Regenerative growth rate of a diode-triggered thyristor

PROBLEM

A compact diode-triggered silicon-controlled rectifier (thyristor) protects a pad against electrostatic discharge. From anode to cathode it consists of a p⁺ emitter, an n-base, a p-base and an n⁺ emitter. The first three layers form a pnp transistor, numbered 1, and the last three form an npn transistor, numbered 2. The middle junction, between the two bases, is the collector junction of both. A string of diodes leads from the n-base to the cathode. When the discharge brings the string into conduction, it draws a trigger current I_T out of the n-base and so supplies base current to the pnp transistor.

The given data are:

Neutral width of each base: W = 0.2 µm
Trigger current: I_T = 10 mA
Thyristor current that counts as turned on: I_on = 1 A

The following values are assumed parameters of a model device, and the numerical results belong to that model:

Diffusion coefficient of holes in the n-base: D₁ = 4 cm²/s
Diffusion coefficient of electrons in the p-base: D₂ = 10 cm²/s
Effective lifetime in the n-base: τ₁ = 250 ps
Effective lifetime in the p-base: τ₂ = 400 ps

Work with these premises:

1. Each base is one-dimensional, neutral and of fixed width. Minority carriers cross it by diffusion, with a constant diffusion coefficient and a constant lifetime. Both emitters have unit injection efficiency.
2. The middle junction stays reverse-biased and collects the minority carriers that reach it, without avalanche multiplication. The outer circuit supplies whatever anode current the device draws.
3. The model has no depletion capacitances and no well resistances across the emitter junctions.
4. The diode string acts as a constant current sink I_T from time t = 0. Both bases are free of excess charge at that moment.
5. The excess carrier density falls linearly across each base at every instant. This is the charge-control premise.

Tasks:

(a) Find the transit times and current gains of the two transistors.
(b) Derive the rate at which the stored charges grow, the condition for growth and the limit for long lifetimes.
(c) Find the time that the thyristor current takes to reach I_on.
(d) Compare the effect of doubling the trigger current with that of doubling both base widths. Find the width at which regeneration ceases.
(e) Drop premise 5 and find the growth rate from the diffusion equation.

SOLUTION

Stored charges are counted as positive magnitudes. Emitter, base and collector currents are positive in their forward-active directions, so that I_E = I_B + I_C for either transistor.

(a) Transit times and gains

Consider one base, with the emitter edge at x = 0 and the collector edge at x = W. The excess minority density u(x,t) obeys

∂u/∂t = D ∂²u/∂x² − u/τ,   (1)

with u = 0 at x = W by premise 2. With elementary charge q and junction area A_j, the minority current toward the collector is −qA_jD ∂u/∂x. It equals I_E at x = 0 and I_C at x = W. The stored charge Q is qA_j times the integral of u across the base.

Multiplying equation (1) by qA_j and integrating across the base gives dQ/dt = I_E − I_C − Q/τ, or

I_B = dQ/dt + Q/τ.   (2)

The base current thus has two jobs: it builds up the stored charge, and it replaces the charge that recombines.

Premise 5 sets u = u₀(1 − x/W), where u₀ is the density at the emitter edge. Then Q = qA_ju₀W/2 and I_C = qA_jDu₀/W. Their ratio is the base transit time t_B, from which the area and the injection level cancel:

t_B = Q/I_C = W²/(2D).   (3)

Write t₁ and t₂ for the transit times of the two bases. The data give

t₁ = 4.00 × 10⁻¹⁰ cm² / (2 × 4 cm²/s) = 50 ps,
t₂ = 4.00 × 10⁻¹⁰ cm² / (2 × 10 cm²/s) = 20 ps.

In a steady state equation (2) reduces to I_B = Q/τ, so the common-emitter gain is β = I_C/I_B = τ/t_B:

β₁ = 250 ps / 50 ps = 5,
β₂ = 400 ps / 20 ps = 20.

(b) The growth rate

The holes collected by the pnp transistor enter the p-base, where they are the base current of the npn transistor. The electrons collected by the npn transistor enter the n-base, where they add to the trigger current as base current of the pnp transistor. Hence I_B1 = I_C2 + I_T and I_B2 = I_C1. Inserting equations (2) and (3) gives two coupled equations:

dQ₁/dt = −Q₁/τ₁ + Q₂/t₂ + I_T,
dQ₂/dt = −Q₂/τ₂ + Q₁/t₁.   (4)

They are linear, so their solution is a particular solution for the constant I_T plus free solutions of the equations without I_T. For the free solutions try Q₁ = K₁ exp(st) and Q₂ = K₂ exp(st), with constant amplitudes K₁ and K₂:

(s + 1/τ₁)K₁ = K₂/t₂,
(s + 1/τ₂)K₂ = K₁/t₁.

Multiplying these equations and cancelling K₁K₂ leaves the characteristic equation

(s + 1/τ₁)(s + 1/τ₂) = 1/(t₁t₂).   (5)

Define three rates:

s₀ = 1/√(t₁t₂),   m = (1/τ₁ + 1/τ₂)/2,   d = (1/τ₁ − 1/τ₂)/2.

Since 1/τ₁ = m + d and 1/τ₂ = m − d, equation (5) reads (s + m)² − d² = s₀². Its two roots are real:

s₊ = −m + √(s₀² + d²),
s₋ = −m − √(s₀² + d²).   (6)

The root s₋ is negative and describes a decaying transient. The product of the roots is

s₊s₋ = 1/(τ₁τ₂) − 1/(t₁t₂) = −s₀²[1 − 1/(β₁β₂)].

Therefore s₊ is positive if and only if the loop gain β₁β₂ exceeds 1. In that case s₊ is the regenerative growth rate. Here β₁β₂ = 100, so the device regenerates.

When both lifetimes are long compared with √(t₁t₂), the rates m and d are small compared with s₀, and equation (6) tends to

s₊ → s₀ = 1/√(t₁t₂) = 2√(D₁D₂)/W².   (7)

Because √(s₀² + d²) ≤ s₀ + |d| and |d| < m, the rate s₊ lies below s₀ for any finite lifetimes. Raising the gains by lengthening the lifetimes therefore cannot push the growth rate past the limit that the transit times set.

The numbers are

s₀ = 1/√(50 ps × 20 ps) = 31.62 ns⁻¹,
m = (4 ns⁻¹ + 2.50 ns⁻¹)/2 = 3.25 ns⁻¹,
d = (4 ns⁻¹ − 2.50 ns⁻¹)/2 = 0.750 ns⁻¹,
√(s₀² + d²) = 31.63 ns⁻¹,

and so

s₊ = 28.38 ns⁻¹,   s₋ = −34.88 ns⁻¹.

The growing solution increases by a factor e every 1/s₊ = 35.2 ps and by a factor 10 every (ln 10)/s₊ = 81.1 ps. The long-lifetime value s₀ is 11 % above s₊.

The second amplitude equation also fixes how the two transistors share the current in the growing solution:

I_C2/I_C1 = (K₂/t₂)/(K₁/t₁) = 1/[t₂(s₊ + 1/τ₂)] = 1.62.

Both collector currents grow at the same rate, with the npn transistor carrying the larger part.

(c) The turn-on time

Define the thyristor current as the current through the middle junction:

I = I_C1 + I_C2 = Q₁/t₁ + Q₂/t₂.

The anode current is the emitter current of the pnp transistor, I_C1 + I_B1 = I + I_T.

To find a particular solution, set both derivatives in equations (4) to zero. This gives I_C1/β₁ = I_C2 + I_T and I_C2 = β₂I_C1, so that I_C1 = −β₁I_T/(β₁β₂ − 1). The constant term of I is then −c₀I_T, with

c₀ = β₁(1 + β₂)/(β₁β₂ − 1).   (8)

Adding the two free solutions, with dimensionless coefficients c₊ and c₋, gives

I(t) = I_T[c₊ exp(s₊t) + c₋ exp(s₋t) − c₀].   (9)

At t = 0 both charges vanish, so I = 0. At the same moment equations (4) give dQ₁/dt = I_T and dQ₂/dt = 0, so dI/dt = I_T/t₁. The two initial conditions are therefore

c₊ + c₋ = c₀,   s₊c₊ + s₋c₋ = 1/t₁,

and their solution is

c₊ = (1/t₁ − s₋c₀)/(s₊ − s₋),
c₋ = (s₊c₀ − 1/t₁)/(s₊ − s₋).   (10)

With 1/t₁ = 20 ns⁻¹ and s₊ − s₋ = 63.26 ns⁻¹, the coefficients are

c₀ = 1.061,   c₊ = 0.901,   c₋ = 0.160.

Now set I = I_on in equation (9), leaving out the decaying term for the moment. Solving for the time gives

t_on = (1/s₊) ln[(I_on/I_T + c₀)/c₊].   (11)

The current ratio is I_on/I_T = 1 A / 10 mA = 100, so

t_on = 35.2 ps × ln(112.2) = 166 ps.

At this time the omitted term amounts to I_T c₋ exp(s₋t_on) = 4.8 × 10⁻⁶ A, against I_on = 1 A, which justifies leaving it out.

(d) Trigger current and base width

The trigger current does not appear in equation (5), so it has no effect on the growth rate. It enters the turn-on time through the logarithm in equation (11). With I_T doubled to 20 mA,

t_on = 35.2 ps × ln(56.7) = 142 ps.

The saving is 24.1 ps, slightly less than one doubling time of the growing solution, (ln 2)/s₊ = 24.4 ps.

The base width acts on the rate itself. Return to I_T = 10 mA and double both widths to 0.40 µm, keeping the diffusion coefficients and lifetimes. By equation (3) both transit times become four times as long, and equations (6), (8), (10) and (11) give

t₁ = 200 ps,   t₂ = 80 ps,
β₁β₂ = 6.25,
s₀ = 7.91 ns⁻¹,
s₊ = 4.69 ns⁻¹,   s₋ = −11.2 ns⁻¹,
c₀ = 1.429,   c₊ = 1.321,
t_on = 925 ps.

The growth rate has fallen by a factor of 6.05. This exceeds the factor 4 of equation (7), because the unchanged recombination rate m is now subtracted from a smaller square root. The turn-on time is 5.56 times as long as before, whereas doubling the trigger current shortened it by 14 %.

Regeneration ceases when s₊ = 0, that is, when β₁β₂ = 4D₁D₂τ₁τ₂/W⁴ falls to 1. In charge control the critical width is thus

W_c = (4D₁D₂τ₁τ₂)^(1/4) = 0.632 µm.

For wider bases both roots are negative and both free solutions decay.

(e) The growth rate without the linear profile

Premise 5 has the carrier profile follow the stored charge instantly. Yet s₊t₁ = 1.42, so the charge changes substantially within one transit time of the n-base. The effect of the premise on the rate can be found by solving equation (1) directly.

A solution that grows as exp(st) and vanishes at x = W is

u ∝ exp(st) sinh[θ(1 − x/W)].

Substitution in equation (1) requires s = Dθ²/W² − 1/τ, or

θ² = 2t_B(s + 1/τ).

The slope of this profile at x = 0 is cosh θ times its slope at x = W. Hence I_E = I_C cosh θ, and

I_B = (cosh θ − 1)I_C.

For a free solution the loop conditions are again I_B1 = I_C2 and I_B2 = I_C1. Multiplying them and cancelling the collector currents gives

(cosh θ₁ − 1)(cosh θ₂ − 1) = 1,   (12)

where θ₁² = 2t₁(s + 1/τ₁) and θ₂² = 2t₂(s + 1/τ₂).

Keeping the first term of the series cosh θ − 1 = θ²/2 + θ⁴/24 + … turns equation (12) into equation (5). Charge control is therefore the leading order of the diffusion result. All further terms of the series are positive, so the left side of equation (12) exceeds 1 at s = s₊. That side rises steadily with s for s ≥ 0. For the given device it runs from 0.0104 at s = 0 to 1.44 at s = s₊, so there is one positive root s_d, and it lies below s₊. Solving numerically gives

s_d = 23.8 ns⁻¹,

at which θ₁ = 1.667 and θ₂ = 1.026, and the two factors in equation (12) are 1.743 and 0.5737.

Under premises 1 to 5 the model thyristor thus has a growth rate of 28.4 ns⁻¹. Under premises 1 to 4 the rate is 23.8 ns⁻¹, which is 16 % lower, and each factor of 10 in the growing current takes 96.8 ps in place of 81.1 ps.

The width W of both bases is varied in the plot of the three rates s₀, s₊ and s_d, with the diffusion coefficients and lifetimes held fixed. The long-lifetime limit s₀ falls as 1/W² and stays positive, whereas recombination brings the charge-control rate s₊ to zero at W_c = 0.632 µm. The diffusion rate s_d lies below s₊ throughout, so without premise 5 regeneration ceases at a somewhat smaller width.

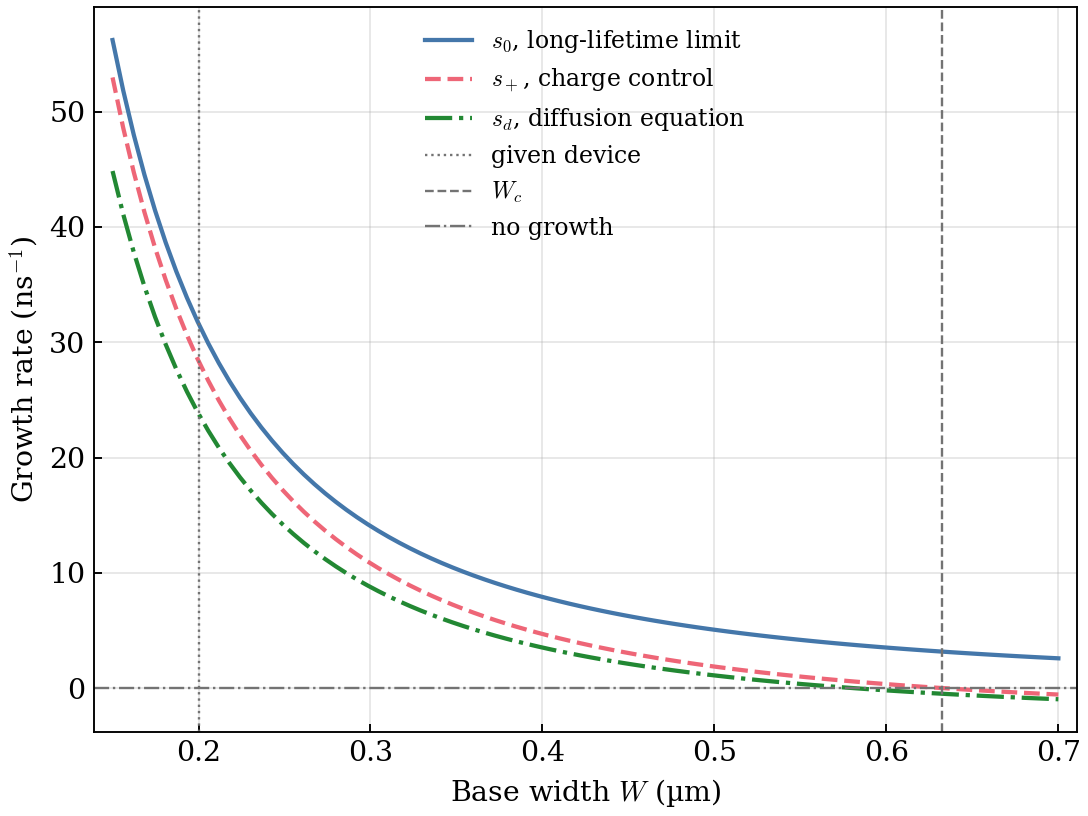

